# Appendix. Fourier-transform holography: separation, resolution and signal

## Premises and conventions

A monochromatic, fully coherent plane wave proportional to $e^{i(kz-\omega t)}$, with $k=2\pi/\lambda$, falls at normal incidence on a thin opaque mask. Its fluence, the number of photons per unit area in one exposure, is $\Phi$. For each polarisation the field is treated as a scalar. The mask has an object hole of diameter $D$ centred at the origin and a separate reference hole of diameter $a\le D$ centred at $-\mathbf s$. With $\mathbf x=(x,y)$, the exit wave divided by the incident wave is

$$\psi(\mathbf x)=o(\mathbf x)+r(\mathbf x+\mathbf s),\tag{1}$$

where $o(\mathbf x)$ vanishes for $|\mathbf x|>D/2$ and $r(\mathbf x)$ vanishes for $|\mathbf x|>a/2$. The offset $\mathbf s$ has length $s$ and points along $x$. The areas of the holes are $A_o=\pi D^2/4$ and $A_r=\pi a^2/4$.

The Fourier transform and its inverse are

$$\tilde f(\mathbf q)=\int f(\mathbf x)\,e^{-i\mathbf q\cdot\mathbf x}\,d^2x,\qquad f(\mathbf x)=\int\tilde f(\mathbf q)\,e^{i\mathbf q\cdot\mathbf x}\,\frac{d^2q}{(2\pi)^2}.$$

A superscript asterisk denotes the complex conjugate, and the correlation of two functions is

$$(f\star g)(\mathbf x)=\int f^*(\mathbf u)\,g(\mathbf u+\mathbf x)\,d^2u.$$

Propagation to a detector at distance $L$ is taken in the paraxial Fraunhofer limit. The detector point $\mathbf X$ then corresponds to $\mathbf q=k\mathbf X/L$, and the mean number of photons in the element $d^2q$ is $\Phi I(\mathbf q)\,d^2q/(2\pi)^2$, where $I=|\tilde\psi|^2$ is the hologram. The detector counts every photon that reaches it and adds no background.

## Problem 1. The four terms of the reconstruction

*Find the inverse transform $P(\mathbf x)$ of the hologram, and identify the terms that contain an image of the object.*

**Solution.** Write $\tilde\psi^*$ as an integral over the mask plane and integrate over $\mathbf q$ first:

$$P(\mathbf x)=\int d^2u\,\psi^*(\mathbf u)\int\frac{d^2q}{(2\pi)^2}\,\tilde\psi(\mathbf q)\,e^{i\mathbf q\cdot(\mathbf u+\mathbf x)}=(\psi\star\psi)(\mathbf x).$$

Inserting Eq. (1) gives four integrals. The object with itself gives $o\star o$. The reference with itself gives $r\star r$, because a shift common to both factors drops out of a correlation. To treat the mixed terms define

$$C(\mathbf x)=(r\star o)(\mathbf x),\qquad \tilde C(\mathbf q)=\tilde r^*(\mathbf q)\,\tilde o(\mathbf q).\tag{2}$$

The substitution $\mathbf v=\mathbf u+\mathbf s$ in the first mixed term and $\mathbf v=\mathbf u+\mathbf x+\mathbf s$ in the second gives

$$\int r^*(\mathbf u+\mathbf s)\,o(\mathbf u+\mathbf x)\,d^2u=C(\mathbf x-\mathbf s),$$

$$\int o^*(\mathbf u)\,r(\mathbf u+\mathbf x+\mathbf s)\,d^2u=C^*(-\mathbf x-\mathbf s).$$

The reconstruction is therefore

$$P(\mathbf x)=(o\star o)(\mathbf x)+(r\star r)(\mathbf x)+C(\mathbf x-\mathbf s)+C^*(-\mathbf x-\mathbf s).\tag{3}$$

The two autocorrelations are centred at the origin. The third term, the image, is centred at $+\mathbf s$. It is linear in $o$ and so carries both the modulus and the phase of the object wave, smoothed by the reference. The fourth term, the twin, is the complex conjugate of the image, inverted through the origin and centred at $-\mathbf s$. Thus $P(-\mathbf x)=P^*(\mathbf x)$, as a real $I$ requires, and the twin holds the same information as the image.

## Problem 2. Separation and sampling

*(a) Find the offset beyond which the image and the twin overlap neither each other nor the central terms. (b) Find a sufficient condition for this separation to survive on a detector with square pixels of pitch $p$, aligned with the axes.*

**Solution.** (a) The integrand of $(f\star g)(\mathbf x)$ vanishes unless $\mathbf x$ joins a point of the support of $f$ to a point of the support of $g$. For two concentric discs, the triangle inequality limits $|\mathbf x|$ to the sum of their radii. The terms of Eq. (3) are therefore confined to the following discs.

| Term | Centre | Radius |
|---|---|---|
| $o\star o$ | origin | $D$ |
| $r\star r$ | origin | $a$ |
| image | $+\mathbf s$ | $(D+a)/2$ |
| twin | $-\mathbf s$ | $(D+a)/2$ |

Since $a\le D$, the first disc contains the second. The image and the twin clear it if $s-(D+a)/2>D$, that is, if

$$s>\frac{3D+a}{2}.\tag{4}$$

They clear each other if $2s>D+a$, which follows from Eq. (4). When $o$ and $r$ are positive constants in their holes, each term is positive throughout the interior of its disc, so the bound cannot be lowered for a general object. For a point reference, $a\to0$, it becomes $s>3D/2$.

(b) A pixel covers a square of side $\Delta q=kp/L$ in $\mathbf q$. Define

$$W=\frac{2\pi}{\Delta q}=\frac{\lambda L}{p}.$$

The average of $e^{-i\mathbf q\cdot\mathbf x}$ over a pixel is its value at the pixel centre times $\operatorname{sinc}(\pi x/W)\operatorname{sinc}(\pi y/W)$, with $\operatorname{sinc}u=(\sin u)/u$. Integration over the pixels therefore multiplies $P$ by this envelope, which does not enlarge any support. At the centre of the image the envelope is

$$\eta=\operatorname{sinc}(\pi s/W).\tag{5}$$

By the Poisson summation formula, sampling on an unbounded grid of spacing $\Delta q$ repeats the reconstruction with period $W$ along both axes. Under Eq. (4), $P$ fits in a rectangle of length $2s+D+a$ along $x$ and of smaller width $2D$ along $y$. The copies are disjoint if

$$W>2s+D+a.\tag{6}$$

## Problem 3. Resolution

*Let the reference wave have the constant value $t_r$ across its hole. Let the detector, here treated as continuous, accept all scattering angles up to $\theta_m$, so that $q=|\mathbf q|\le q_m=k\theta_m$. Find the transfer function and the point-spread function of the image, their two limiting forms, and the shortest period resolved.*

**Solution.** With $R=|\mathbf x|$, the angular integral in $\tilde r$ gives the Bessel function $J_0$. The relation $d[zJ_1(z)]/dz=zJ_0(z)$ then yields

$$\tilde r(q)=2\pi t_r\int_0^{a/2}J_0(qR)\,R\,dR=t_rA_rH(q),\qquad H(q)=\frac{2J_1(qa/2)}{qa/2},\tag{7}$$

with $H(0)=1$. By Eq. (2), each Fourier component of the object is multiplied by $t_r^*A_rH(q)$ if $q\le q_m$ and is lost otherwise. The image is thus $t_r^*A_r$ times the convolution of $o$ with the point-spread function

$$h(R)=\frac1{2\pi}\int_0^{q_m}H(q)\,J_0(qR)\,q\,dq.\tag{8}$$

The cut-off at $q_m$ filters all four terms of Eq. (3). The supports in Problem 2 refer to the terms before this filtering, and from here on the image means the third term taken by itself.

*Limit set by the reference.* For $q_ma\to\infty$, Eq. (8) is the full inverse transform of $H$. It equals $1/A_r$ for $R<a/2$ and zero outside, so the image is the average of the object over a disc of diameter $a$. A straight edge, at which $o$ steps from 0 to 1 at $x=0$, is imaged as the fraction of the disc that lies on the bright side. With $u=2x/a$ and $|u|\le1$ this fraction is

$$F=\frac2\pi\int_{-1}^{u}\sqrt{1-v^2}\,dv=\frac12+\frac{\arcsin u+u\sqrt{1-u^2}}{\pi}.$$

It reaches $9/10$ at $u=$ 0.687 and, by symmetry, $1/10$ at the opposite value. The edge width between these levels is 0.687 $a$.

*Limit set by the detector.* For $q_ma\to0$, $H$ tends to 1 over the whole detector, and Eq. (8) becomes

$$h(R)=\frac{q_mJ_1(q_mR)}{2\pi R}.$$

The first positive zero of $J_1$ is $j_{1,1}=$ 3.832. The first zero of $h$ therefore lies at $R=j_{1,1}/q_m$, which is 0.610 $\lambda/\theta_m$ and does not depend on $a$.

*General case.* Define the resolution $\Lambda_{\min}$ as the smallest length such that every longer period $\Lambda=2\pi/q$ is transferred with positive weight. The weight stays positive until $q$ reaches either $q_m$ or the first zero of $H$, at $q=2j_{1,1}/a$, beyond which the contrast reverses. Hence

$$\Lambda_{\min}=\max\left(\frac{\pi a}{j_{1,1}},\ \frac{\lambda}{\theta_m}\right).\tag{9}$$

The first entry is 0.820 $a$. The two entries are equal at the diameter

$$a_c=\frac{j_{1,1}\lambda}{\pi\theta_m}.\tag{10}$$

The reference sets the resolution for $a>a_c$, and the detector angle sets it for $a<a_c$.

## Problem 4. Image amplitude

*Find how the image amplitude depends on $a$, first for a uniform region of the object and then for a sinusoidal modulation of period $\Lambda$. Find the diameter that maximises the modulation of the image without reversing its contrast.*

**Solution.** Before filtering, Eq. (2) reads

$$C(\mathbf x)=t_r^*\int_{|\mathbf u|<a/2}o(\mathbf x+\mathbf u)\,d^2u.$$

If $o$ has the constant value $o_0$ over the disc of diameter $a$ around $\mathbf x$, then

$$C=t_r^*\,o_0\,\frac{\pi a^2}{4}.\tag{11}$$

The amplitude of such a region grows as $a^2$, and its squared modulus as $a^4$.

Now take $o=o_0+o_1\cos qx$ with $q=2\pi/\Lambda<q_m$. Treat the modulation as an extended grating, that is, leave the rim of the object hole out of the signal. Its two Fourier components pass the detector, and Eq. (7) gives

$$C=t_r^*A_r\left[o_0+o_1H(q)\cos qx\right].$$

Define the signal $S$ as the amplitude of this modulation, including the pixel factor of Eq. (5) at the centre of the image. For $qa/2<j_{1,1}$,

$$S=\eta\,|t_ro_1|\,A_rH(q),\qquad A_rH(q)=\frac{\pi a}{q}J_1\!\left(\frac{qa}{2}\right).\tag{12}$$

The series $2J_1(z)/z=1-z^2/8+\dots$ gives

$$A_rH(q)=\frac{\pi a^2}{4}\left(1-\frac{q^2a^2}{32}+\dots\right),$$

so the $a^2$ law holds for a modulation in the limit $qa\ll1$. At any diameter,

$$\frac{d}{da}\left[A_rH(q)\right]=\frac{\pi a}{2}J_0\!\left(\frac{qa}{2}\right).$$

The signal rises until $qa/2$ reaches the first zero of $J_0$, $j_{0,1}=$ 2.405, and then falls to zero at $qa/2=j_{1,1}$. Its maximum before the contrast reverses lies at

$$a_{\max}=\frac{j_{0,1}}{\pi}\Lambda,\tag{13}$$

which is 0.765 $\Lambda$.

## Problem 5. Photon noise

*The counts $N_l$ in the pixels centred at $\mathbf q_l$ are independent Poisson variables. Find the noise of the reconstruction and a fluence sufficient for a prescribed signal-to-noise ratio.*

**Solution.** The inverse transform of the measured hologram is the sum

$$\hat P(\mathbf x)=\frac1\Phi\sum_lN_l\,e^{i\mathbf q_l\cdot\mathbf x}.$$

Its mean is $P$, modified by the pixels and the cut-off as in Problems 2 and 3. The variances of independent terms add, each phase factor has unit modulus, and the variance of a Poisson count equals its mean. Therefore

$$\sigma^2=\left\langle\left|\hat P-\langle\hat P\rangle\right|^2\right\rangle=\frac1{\Phi^2}\sum_l\langle N_l\rangle=\frac{N}{\Phi^2},$$

where $N$ is the mean total count. This variance does not depend on $\mathbf x$. The photons that form the central terms thus contribute noise at the image even when Eq. (4) is satisfied.

The detector cannot receive more photons than leave the mask. By Parseval's theorem, and because the two holes are disjoint,

$$N\le\Phi\int|\psi|^2\,d^2x=\Phi\left(TA_o+|t_r|^2A_r\right),$$

where $T$ is the mean of $|o|^2$ over the object hole. Define the signal-to-noise ratio as $S/\sigma$, the modulation amplitude divided by the root-mean-square noise at one point of the reconstruction. It is at least $\rho$ when the fluence is at least

$$\Phi_\rho=\rho^2\,\frac{TA_o+|t_r|^2A_r}{S^2}.\tag{14}$$

In the limit $|t_r|^2A_r\ll TA_o$ and $qa\ll1$, Eqs. (12) and (14) give

$$\Phi_\rho=\frac{4\rho^2\,T\,D^2}{\pi\eta^2\,|t_ro_1|^2\,a^4}.$$

In this limit, halving the reference diameter divides the signal by 4 and multiplies the fluence by 16.

## Problem 6. Magnetic contrast

*A magnetic film covers the object hole, and the reference hole is open through the whole stack, so that $t_r=1$. The magnetic layers have total thickness $d$. Their reduced magnetisation along the beam, $m(\mathbf x)=\pm1$, is the same at every depth. For the two helicities of circularly polarised light, take their refractive index to be*

$$n_\pm=1-\delta+i\beta\pm m\,(-\Delta\delta+i\Delta\beta).$$

*The remaining layers are uniform and non-magnetic, with intensity transmission $T_p$. Find the difference of the two reconstructions, and the signal and the fluence for stripe domains of period $\Lambda$ and equal widths.*

**Solution.** In the projection approximation the magnetic layers multiply the wave by $e^{ik(n_\pm-1)d}$. Let $w(\mathbf x)$ be 1 inside the object hole and 0 outside. Then

$$o_\pm=t_0\,w\,e^{\pm\gamma m},\qquad\gamma=-kd\,(\Delta\beta+i\Delta\delta),\qquad|t_0|^2=T_p\,e^{-2kd\beta},$$

where $\delta$ has been absorbed in the phase of $t_0$. Because $m=\pm1$,

$$o_\pm=t_0\,w\,(\cosh\gamma\pm m\sinh\gamma).$$

The reference is the same for both helicities, and $C$ is linear in $o$. The difference of the images is therefore

$$C_+-C_-=2t_0\sinh\gamma\;\,r\star(wm).\tag{15}$$

This is the domain pattern, smoothed as in Problem 3 and multiplied by a complex constant. Dichroic absorption and dichroic phase shift both contribute to its size, since

$$|\sinh\gamma|^2=\sinh^2(kd\,\Delta\beta)+\sin^2(kd\,\Delta\delta).$$

In the central part of the difference $r\star r$ cancels, and the object terms leave

$$2|t_0|^2\left[(\cosh\gamma)^*\sinh\gamma\;\,w\star(wm)+\cosh\gamma\,(\sinh\gamma)^*\,(wm)\star w\right].$$

This does not vanish for a general domain pattern, so Eq. (4) is kept as the condition of separation.

Stripes of equal widths form a square wave, whose fundamental has amplitude $4/\pi$. By Eq. (15) the fundamental of the difference has $o_1=(8/\pi)\,t_0\sinh\gamma$, and Eq. (12) gives

$$S=\frac8\pi\,\eta\,|t_0\sinh\gamma|\,A_rH\!\left(\frac{2\pi}{\Lambda}\right).\tag{16}$$

The two exposures are independent and each has fluence $\Phi$, so their variances add. At every point of the object hole, for either sign of $m$,

$$|o_+|^2+|o_-|^2=2T,\qquad T=|t_0|^2\cosh(2kd\,\Delta\beta).$$

The variance of the difference is then at most $2(TA_o+A_r)/\Phi$, and a sufficient fluence for each helicity is

$$\Phi_\rho=2\rho^2\,\frac{TA_o+A_r}{S^2}.\tag{17}$$

## Problem 7. Domains in a Co/Pt multilayer behind an Au mask

*Model a Co/Pt multilayer at the Co $L_3$ edge by the film of Problem 6, and the Au mask by the thin opaque screen of Eq. (1). The following values are assumed parameters of the model, and the results are those of the model.*

| Assumed parameter | Value |
|---|---|
| Photon energy $E$, standing for the resonance | 780 eV |
| Total Co thickness $d$ | 20 nm |
| Absorption index $\beta$ | 0.005 |
| Dichroic absorption index $\Delta\beta$ | 0.0015 |
| Dichroic refractive decrement $\Delta\delta$ | 0.0005 |
| Transmission $T_p$ of the Pt layers and the support | 0.5 |
| Stripe period $\Lambda$ | 200 nm |

*The object hole has a diameter of 1.5 µm, and the offset is 3 µm. The detector stands at a distance of 400 mm, has a pixel pitch of 20 µm and is used out to a radius $X_m$ of 15 mm. For reference diameters of 15, 30, 60 and 120 nm, (a) check separation and sampling, (b) find the resolution, and (c) find the signal and the fluence sufficient for $\rho=$ 5.*

**Solution.** (a) The wavelength is $\lambda=2\pi\hbar c/E=$ 1.59 nm. Both geometrical conditions are most demanding for the largest reference. For it, Eq. (4) requires an offset above 2.31 µm, which the chosen offset exceeds. The period of the reconstruction is $W=$ 31.8 µm, larger than the 7.62 µm required by Eq. (6). Image, twin and central terms are thus separate for all four references. The pixel factor of Eq. (5) is $\eta=$ 0.985.

(b) The detector accepts angles up to $\theta_m=X_m/L=$ 0.0375 rad, so the shortest period it records is $\lambda/\theta_m=$ 42.4 nm. Equation (10) gives $a_c=$ 51.7 nm. The detector therefore sets the resolution for the two smaller references, and the reference diameter sets it for the two larger ones. In all four cases $\Lambda_{\min}$ is shorter than the stripe period, so the fundamental is imaged with the correct sign.

(c) The optical parameters give $kd=$ 79.1, $|t_0|^2=$ 0.227, $|\sinh\gamma|=$ 0.125 and $T=$ 0.233. The object hole transmits as much as an open area $TA_o=$ 0.412 µm². Equations (9), (7), (16) and (17) then give the following values, with the fluence stated for each helicity.

| $a$ (nm) | $\Lambda_{\min}$ (nm) | $H(2\pi/\Lambda)$ | $S$ (nm²) | $\Phi_\rho$ (photons/nm²) |
|---|---|---|---|---|
| 15 | 42.4 | 0.993 | 26.3 | 2.99 × 10⁴ |
| 30 | 42.4 | 0.972 | 103 | 1950 |
| 60 | 49.2 | 0.893 | 378 | 145 |
| 120 | 98.4 | 0.617 | 1040 | 19.4 |

Doubling the diameter from 15 to 30 nm multiplies the signal by 3.92 and divides the fluence by 15.3, close to the limiting factors 4 and 16 of Problem 5. The resolution is unchanged, because both diameters lie below $a_c$.

Doubling it from 60 to 120 nm multiplies the signal by the smaller factor 2.76, because $H$ falls as the diameter approaches $a_{\max}$, which Eq. (13) places at 153 nm. This step divides the fluence by 7.48 and doubles $\Lambda_{\min}$.

How far can a larger reference lower the fluence? The plot shows $\Phi_\rho$ of Eq. (17) against $a$ for $\Lambda=$ 200 nm and $\rho=$ 5, together with the $a^{-4}$ law obtained by setting $H=1$ and neglecting $A_r$ beside $TA_o$. The fluence stays close to this law up to $a_c$, beyond which any further saving costs resolution; it passes through a minimum near $a_{\max}$ and rises again as the signal falls towards the contrast reversal at $a=$ 244 nm.

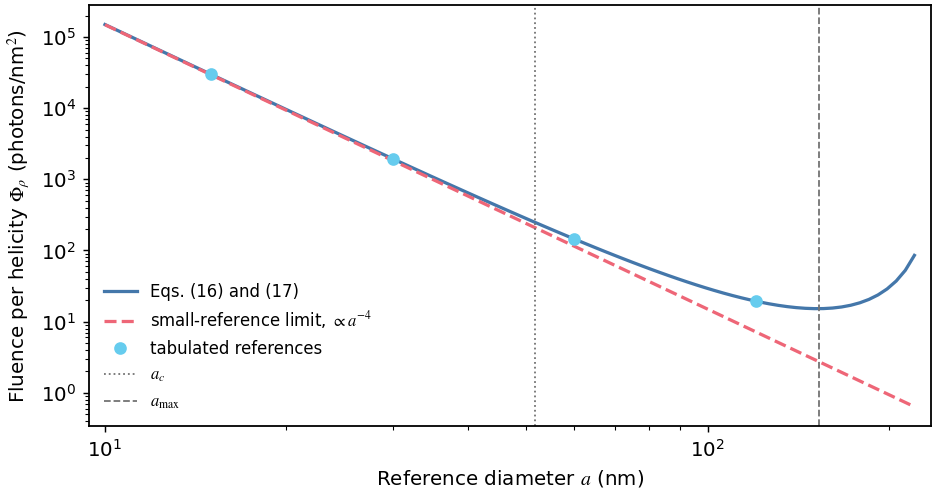

The largest reference that retains the resolution of the detector has $a=a_c$. With it, the model multilayer is imaged with positive contrast at all periods longer than 42.4 nm, and the fundamental of its stripes has the signal $S=$ 289 nm². A fluence of 248 photons/nm² for each helicity then gives a signal-to-noise ratio of at least 5.